SOLUTION KEY: CORRELATED ERRORS OF A SECOND-LAW ENTHALPY AND ENTROPY

QUESTION

Silica is volatilised in steam. The model reaction is

SiO₂(s) + 2 H₂O(g) = Si(OH)₄(g).

With the activity of silica set to one, ideal gases and the standard pressure p° = 1 bar, its equilibrium constant is

K = [p(Si(OH)₄)/p°] / [p(H₂O)/p°]².

K has been determined once at each of N = 7 temperatures, from 1300 K to 1600 K in steps of 50 K. Each value of ln K has the same standard error s, and a straight line in 1/T is fitted to the values without weights.

(a) Find the correlation r between the errors of the reaction enthalpy ΔH and the reaction entropy ΔS, and the variance of the fitted ln K at any temperature, by propagating the errors of the data. [10 marks]
(b) Derive both results again from the probability density of the parameters. [10 marks]
(c) Evaluate them for the silica series and draw the consequences. [6 marks]
(d) State what each derivation assumes. [4 marks]

NOTATION AND RESULT

ΔH and ΔS are standard values per mole of reaction as written, taken as constant over the temperatures considered. From ΔG = ΔH − TΔS = −RT ln K follows

ln K = ΔS/R − ΔH/(RT).

Write x = 1/T, y = ln K, a = ΔS/R and b = ΔH/R. The line is then

y = a − b x.

The minus sign belongs to the convention: b is the enthalpy divided by R, and the slope of the line is −b. Further,

xm = (1/N) Σ xᵢ,  dᵢ = xᵢ − xm,  Sxx = Σ dᵢ².

All sums run over the N data. The definition of xm gives Σ dᵢ = 0. At least two temperatures differ, so Sxx > 0.

The results to be shown are

r = xm / √(xm² + Sxx/N),                    (1)
var(ln K at x) = s² [1/N + (x − xm)²/Sxx].   (2)

In (2), ln K means the value on the fitted line at x, and s is the standard error of one measured ln K.

PART (a): PROPAGATION OF THE DATA ERRORS

Step 1. The fitted parameters.

Let A and B be the values of a and b that minimise Σ (yᵢ − a + b xᵢ)². Setting the two derivatives to zero gives

Σ (yᵢ − A + B xᵢ) = 0,
Σ xᵢ (yᵢ − A + B xᵢ) = 0.

With ym for the mean of the yᵢ, the first equation reads A = ym + B xm. The residual is therefore yᵢ − ym + B dᵢ.

Because the residuals sum to zero, xᵢ may be replaced by dᵢ in the second equation:

Σ dᵢ (yᵢ − ym + B dᵢ) = 0.

The term in ym vanishes through Σ dᵢ = 0. What remains is

B = −Σ dᵢ yᵢ / Sxx.

Step 2. The parameters as weighted sums of the data.

Write B = Σ βᵢ yᵢ and A = Σ αᵢ yᵢ. Step 1 gives the weights

βᵢ = −dᵢ/Sxx,
αᵢ = 1/N − xm dᵢ/Sxx.

Since Σ dᵢ xᵢ = Σ dᵢ (dᵢ + xm) = Sxx, these weights obey

Σ αᵢ = 1,  Σ αᵢ xᵢ = 0,  Σ βᵢ = 0,  Σ βᵢ xᵢ = −1.

Let each measurement be yᵢ = a − b xᵢ + eᵢ, where eᵢ is its error. Inserting this and using the four sums gives

A − a = Σ αᵢ eᵢ,  B − b = Σ βᵢ eᵢ.

The errors of the parameters are thus linear in the errors of the data.

Step 3. Variances and covariance.

The eᵢ have mean zero and variance s² and are mutually uncorrelated. The mean of eᵢeⱼ is then s² for i = j and zero otherwise, so that

var B = s² Σ βᵢ² = s²/Sxx,
var A = s² Σ αᵢ² = s² (1/N + xm²/Sxx),
cov(A, B) = s² Σ αᵢβᵢ = s² xm/Sxx.

In the second line the cross term −2 xm Σ dᵢ/(N Sxx) is zero. In the third, the product of 1/N with βᵢ sums to zero, and the product of the two terms in dᵢ gives xm Σ dᵢ²/Sxx² = xm/Sxx.

Step 4. The correlation.

The fitted enthalpy is RB and the fitted entropy is RA. The factor R² cancels between the covariance and the product of the standard errors:

r = (xm/Sxx) / √[(1/Sxx)(1/N + xm²/Sxx)].

Multiplying numerator and denominator by Sxx turns the root into √(Sxx/N + xm²), which is equation (1). The correlation is positive because xm > 0. Between the intercept A and the slope −B it has the same size and the opposite sign.

Step 5. The variance of the fitted ln K.

The line at x has the value A − Bx, whose weight on yᵢ is

αᵢ − x βᵢ = 1/N + (x − xm) dᵢ/Sxx.

Squaring and summing, again with Σ dᵢ = 0, gives 1/N + (x − xm)²/Sxx. Multiplication by s² gives equation (2).

PART (b): THE PROBABILITY DENSITY OF THE PARAMETERS

This route holds the data fixed and asks how far a and b may lie from their most probable values. It uses no weights and no formula for the fitted parameters.

Step 1. The density.

Let the errors of the data be independent and Gaussian with known standard deviation s. Let the density of (a, b) before the measurement be constant. By Bayes' theorem the density after the measurement is

P(a, b) ∝ exp(−χ²/2),  χ² = (1/s²) Σ (yᵢ − a + b xᵢ)².

Step 2. Expansion about the maximum.

Let (a₀, b₀) be the point where χ² is least, and put p = a − a₀ and q = b − b₀. Since χ² is quadratic in a and b, it equals its least value plus a linear part plus a quadratic part. The linear part vanishes at the minimum, which leaves

χ² = χ²min + (1/s²) Σ (p − q xᵢ)².

Step 3. Separation into two independent variables.

Substitute xᵢ = xm + dᵢ:

p − q xᵢ = (p − q xm) − q dᵢ.

On squaring and summing, the cross term carries Σ dᵢ = 0. Therefore

Σ (p − q xᵢ)² = N (p − q xm)² + Sxx q².

Both coefficients are positive, which confirms that the minimum exists and is unique.

Define t = p − q xm. The change of variables from (p, q) to (t, q) has determinant one, so the density becomes

P ∝ exp(−N t²/2s²) · exp(−Sxx q²/2s²).

It is a product of two Gaussians. Hence t and q are independent, have mean zero, and have the variances

var t = s²/N,  var q = s²/Sxx.

Step 4. The correlation.

The entropy deviation is p = t + xm q, in units of R. Independence of t and q gives

var p = s²/N + xm² s²/Sxx,
cov(p, q) = xm var q = xm s²/Sxx.

Division of the covariance by the two standard deviations yields

r = xm √(var q / var p) = xm / √(Sxx/N + xm²),

which is equation (1).

Step 5. The variance of ln K.

At a chosen x the deviation of ln K is

p − q x = t − q (x − xm).

Its variance is the sum of two independent parts, s²/N and (x − xm)² s²/Sxx. This is equation (2).

Step 6. Meaning of the variable t.

At x = xm the deviation of ln K is t itself. The enthalpy and the value of ln K at the temperature Tₕ = 1/xm therefore have independent errors. Tₕ is the harmonic mean of the measuring temperatures. The correlation in (1) arises because ΔS/R is the value of the line at x = 0, a distance xm from the centre of the data: an error q in the enthalpy carries over to the entropy as xm q.

PART (c): THE SILICA SERIES

The standard error of one ln K is an assumed parameter of the model, s = 0.05. The errors of ΔH, ΔS and ln K below rest on it. The correlation r does not, since s cancels in (1).

Temperatures and sums:

xm = 6.930 × 10⁻⁴ K⁻¹
Sxx = 1.616 × 10⁻⁸ K⁻²
Tₕ = 1/xm = 1443.1 K

Tₕ lies below the arithmetic mean of 1450 K.

Errors of the parameters:

standard error of ΔH: R s/√Sxx = 3.27 kJ/mol
standard error of ΔS: R s √(1/N + xm²/Sxx) = 2.27 J/(mol K)
correlation: r = 0.9976

First consequence: the two errors cannot be combined as if they were independent. Leaving out the covariance would give

s² [1/N + (xm² + x²)/Sxx]

for the variance of ln K. This exceeds (2) by 2 x xm s²/Sxx, which is positive at every temperature. At 1450 K equation (2) gives a standard error of 0.0189 in ln K, whereas the sum without covariance gives 0.385, larger by a factor of 20.3.

Second consequence: extrapolation. At 1200 K, below the measured range, and with ΔH and ΔS still taken as constant, equation (2) gives a standard error of 0.0584 in ln K. This is larger than the error s of a single measurement. At a steam pressure known without error,

ln[p(Si(OH)₄)/p°] = ln K + 2 ln[p(H₂O)/p°],

so the same number is the standard error of the logarithm of the hydroxide pressure.

How far can the fitted line be extrapolated before its error exceeds that of a single measurement? The plot shows the standard error from equation (2) against temperature, with the 7 measuring temperatures and s = 0.05 held fixed. It is smallest at Tₕ, inside the measured range, and reaches s only outside that range, at 1234 K on the cold side and 1738 K on the hot side.

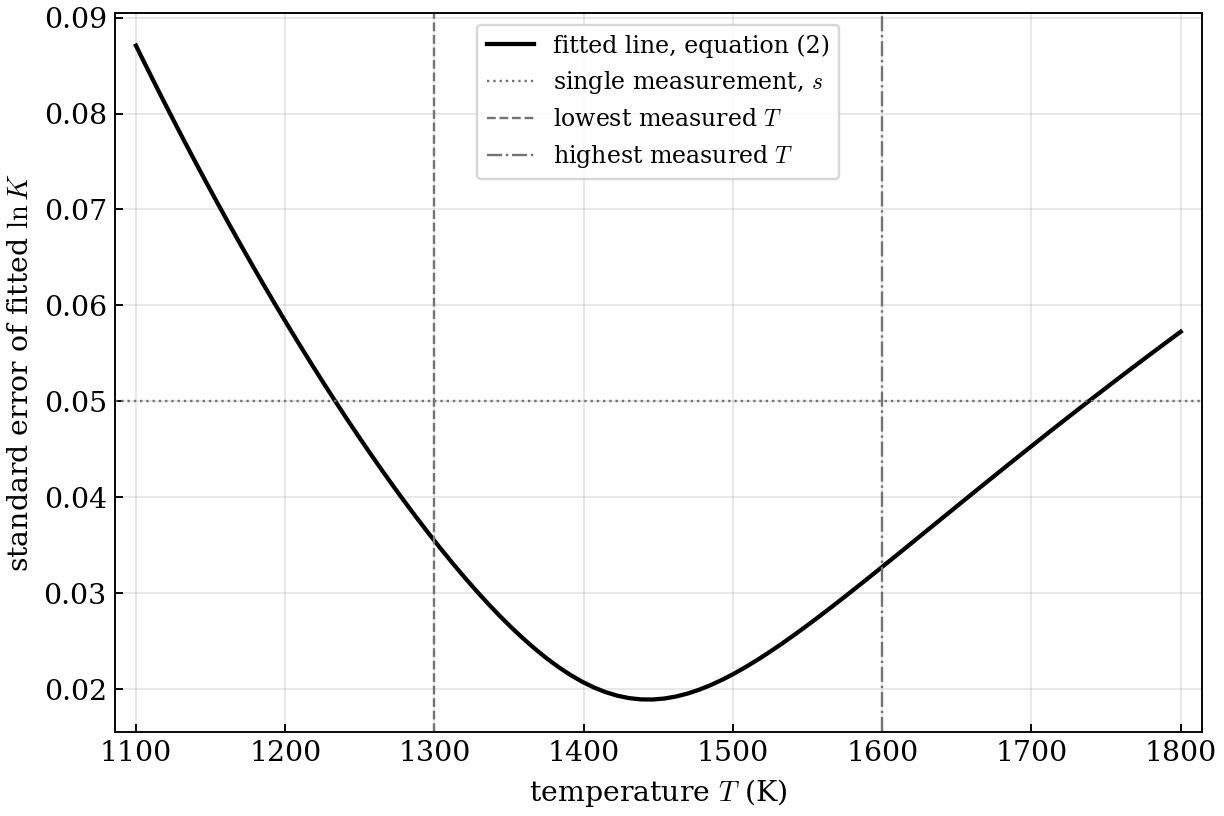

Third consequence: a known enthalpy sharpens the entropy. If ΔH is fixed at a value known without error, q is fixed, and p = t + xm q varies through t alone. The standard error of ΔS then falls to

R s/√N = 0.157 J/(mol K).

The same value follows from (1), since 1 − r² = (Sxx/N)/(xm² + Sxx/N), and the standard error of ΔS multiplied by √(1 − r²) is R s/√N.

PART (d): WHAT EACH ROUTE ASSUMES

Common to both routes:

• ΔH and ΔS are constant over the temperatures considered, so ln K is linear in 1/T.
• The temperatures are known without error, and at least two of them differ.
• All values of ln K have the same standard error s.

Route (a), propagation of errors:

• The errors have mean zero and are mutually uncorrelated. The form of their distribution is not used.
• The parameters come from an unweighted least-squares fit.
• The variances and r describe the scatter of the fitted values over repetitions of the whole series at the same temperatures.

Route (b), density of the parameters:

• The errors are independent and Gaussian, and s is known.
• The density of (ΔH, ΔS) before the measurement is constant.
• The variances and r describe the spread of the parameters for one fixed set of data.

The two routes thus answer different questions, and under their joint premises the answers have the same variances and the same r.

The premise of uncorrelated errors can be tested on a simple case. Let every ln K also contain one common error of mean zero and standard deviation g, independent of the eᵢ. In route (a) the weights obey Σ βᵢ = 0 and Σ αᵢ = 1. The common error therefore leaves var B and cov(A, B) unchanged and adds g² to var A. The correlation becomes

r = xm / √(xm² + Sxx/N + g² Sxx/s²).

It is smaller than (1) for every g > 0. With an assumed g = 0.05 the silica series would have r = 0.9813 in place of 0.9976. Every fitted ln K would carry the additional variance g², because the weights αᵢ − xβᵢ sum to one at any x.

FINAL ANSWER

r(ΔH, ΔS) = xm / √(xm² + Sxx/N)
var(ln K) = s² [1/N + (x − xm)²/Sxx]